\section*{Grid and time-step shift of a Gaussian junction}

It is wrong to conclude that a diffusion solver with the correct second moment gives the correct junction depth. We follow that argument to its false answer and then mend it.

\subsection*{Model and scheme}

Model intrinsic arsenic diffusion in germanium by $\partial_t C=D\,\partial_x^2C$ with constant $D$. A dose $Q$ of zero initial width sits at a reflecting surface, $x=0$. Mirrored onto the whole line, $u=C/(2Q)$ has unit area and equals
\begin{equation}
G(x)=\frac{1}{\sqrt{2\pi}\,s}\exp\left(-\frac{x^2}{2s^2}\right),\qquad s^2=2Dt.
\end{equation}
The junction $x_j$ lies where $C$ equals a uniform acceptor background $C_B$, smaller than the surface value $C_0$, so $z=x_j/s=\sqrt{2\ln(C_0/C_B)}$.

On an unbounded grid $x_m=mh$, take $N$ steps $\Delta t=t/N$ of the theta scheme, with $1/2\le\theta\le1$:
\begin{equation}
\frac{u_m^{n+1}-u_m^n}{\Delta t}=D\left[\theta\,(Lu^{n+1})_m+(1-\theta)(Lu^n)_m\right].
\end{equation}
Here $(Lu)_m=(u_{m+1}-2u_m+u_{m-1})/h^2$. Initially $u_0^0=1/h$, and the other nodes are empty. The scheme puts the junction at $x_j+\delta x_j$.

The example uses backward Euler ($\theta=1$), an assumed diffusivity $D=1$~nm$^2$/s, $t=200$~s and $z=2$; its results are the model's. Then $s=20$~nm, $C_B/C_0=0.135$ and $x_j=40$~nm.

\subsection*{The wrong attempt}

Define the moments $M_p^n=h\sum_m x_m^p u_m^n$. Summation by parts moves $L$ onto $x^p$. Since $L1=0$ and $Lx^2=2$, the dose is conserved and each step adds $2D\Delta t$ to the second moment:
\begin{equation}
M_0^N=1,\qquad M_2^N=2DN\Delta t=s^2.
\label{eq:m2}
\end{equation}
The attempt now argues that a profile with the right dose and variance is the right Gaussian,
\begin{equation}
u_m^N=G(x_m)\qquad\text{(wrong)},
\label{eq:bad}
\end{equation}
and concludes that $\delta x_j=0$ for any grid and time step. That answer is wrong.

\subsection*{The symptom}

Each step multiplies a mode $\cos kx$ by
\begin{equation}
g=\frac{1-(1-\theta)\lambda\Delta t}{1+\theta\lambda\Delta t},\qquad
\lambda=\frac{4D}{h^2}\sin^2\frac{kh}{2}.
\end{equation}
The initial spike contains all modes with equal weight, so the scheme's solution is
\begin{equation}
u^N(x)=\frac1\pi\int_0^{\pi/h}g^N\cos kx\,dk.
\label{eq:fourier}
\end{equation}
We use this integral between the nodes too, and solve $u^N=C_B/(2Q)$ for the junction. The last column below anticipates the mended result.

\begin{center}
\begin{tabular}{ccccc}
$h$ (nm) & $\Delta t$ (s) & Depth (nm) & $\delta x_j$ (nm) & Leading shift (nm)\\
\hline
4 & 10 & 39.641 & $-0.359$ & $-0.396$\\
2 & 10 & 39.692 & $-0.308$ & $-0.333$\\
2 & 2.50 & 39.903 & $-0.0965$ & $-0.0990$\\
1 & 0.625 & 39.975 & $-0.0246$ & $-0.0247$
\end{tabular}
\end{center}

By Eq.~\eqref{eq:m2}, all four runs have the same second moment. Yet the junction moves under refinement.

\subsection*{The faulty line}

Equation~\eqref{eq:m2} is correct; Eq.~\eqref{eq:bad} is the fault. Two moments fix a Gaussian, but the scheme's profile is not Gaussian. From $Lx^4=12x^2+2h^2$,
\begin{equation}
M_4^{n+1}-M_4^n=D\Delta t\left[24D\Delta t\,(n+\theta)+2h^2\right].
\end{equation}
Summing from $n=0$ to $N-1$ gives
\begin{equation}
M_4^N=3s^4+24et,\qquad
e=\frac{Dh^2}{12}+\left(\theta-\frac12\right)D^2\Delta t.
\end{equation}
A Gaussian has the fourth moment $3s^4$, whereas $e>0$ throughout our range of $\theta$.

\subsection*{The mended derivation}

Assume $h\ll s$, $N\gg1$, fixed $z>0$, and that modes with $ks\gg1$ have decayed. For backward Euler the last premise follows from the others, because $g^N$ falls monotonically up to $k=\pi/h$. Expand
\begin{equation}
\lambda=Dk^2-\frac{Dh^2k^4}{12}+\dots,\qquad
\ln g=-\lambda\Delta t+\left(\theta-\frac12\right)\lambda^2\Delta t^2+\dots
\end{equation}
Then $N\ln g=-s^2k^2/2+etk^4+\dots$, and to first order in $et/s^4$,
\begin{equation}
g^N\simeq(1+etk^4)\exp(-s^2k^2/2).
\end{equation}
Insert this in Eq.~\eqref{eq:fourier} and extend the integral to infinity. The factor $k^4$ becomes a fourth derivative:
\begin{equation}
u^N\simeq G+et\,G''''.
\end{equation}
Integration by parts shows that $G''''$ contributes nothing to the dose or the second moment, so Eq.~\eqref{eq:m2} cannot detect it. It does change the concentration at $x_j$, where
\begin{equation}
G''''=\frac{z^4-6z^2+3}{s^4}\,G,\qquad G'=-\frac{z}{s}\,G.
\end{equation}
Linearising the junction condition $u^N(x_j+\delta x_j)=G(x_j)$ gives $G'\delta x_j+et\,G''''=0$, hence
\begin{equation}
\boxed{\delta x_j\simeq\frac{et\,(z^4-6z^2+3)}{s^3z}}
\label{eq:shift}
\end{equation}
The polynomial vanishes at $z^2=3\pm\sqrt6$. To this order the computed junction is too shallow for $0.742<z<2.33$ and too deep outside that interval.

The leading shift $\delta x_j$ is plotted against $z$ for the grids and time steps of the first three rows of the table, with $\theta=1$ and $s=20$~nm held fixed. Refinement only scales the curve down, so all three cross the attempt's answer, $\delta x_j=0$, at the same two values of $z$. Halving $h$ from 4 to 2~nm changes little, whereas then cutting $\Delta t$ from 10 to 2.5~s removes most of the shift.

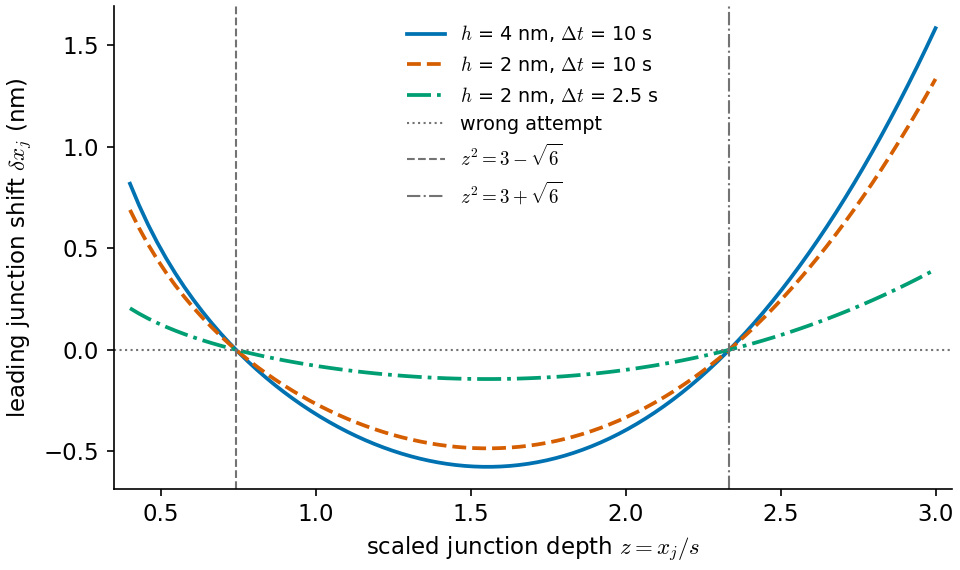

\subsection*{Size of the error}

At $z=2$ the polynomial equals $-5$. With $\theta=1$ and $D\Delta t=s^2/(2N)$, Eq.~\eqref{eq:shift} becomes
\begin{equation}
\delta x_j\simeq-\frac{5h^2}{48s}-\frac{5s}{16N}.
\end{equation}
For $h=4$~nm and $N=20$, the grid contributes $-0.0833$~nm and the time step $-0.312$~nm. Their sum is $-0.396$~nm, against $-0.359$~nm from the unexpanded solution. The junction that the attempt declared free of error is thus too shallow by 0.90\% of its depth.

The leading formula overestimates the magnitude of the shift by 10\% in the first row of the table and by 0.62\% in the last.

The time step supplies 79\% of the leading shift in the first row, and refining the grid leaves that part untouched. The two contributions are equal at $\Delta t=h^2/(6D)$, here 2.67~s. Halving $h$ and quartering $\Delta t$ together divides the leading shift by four, while the second moment stays at $s^2$.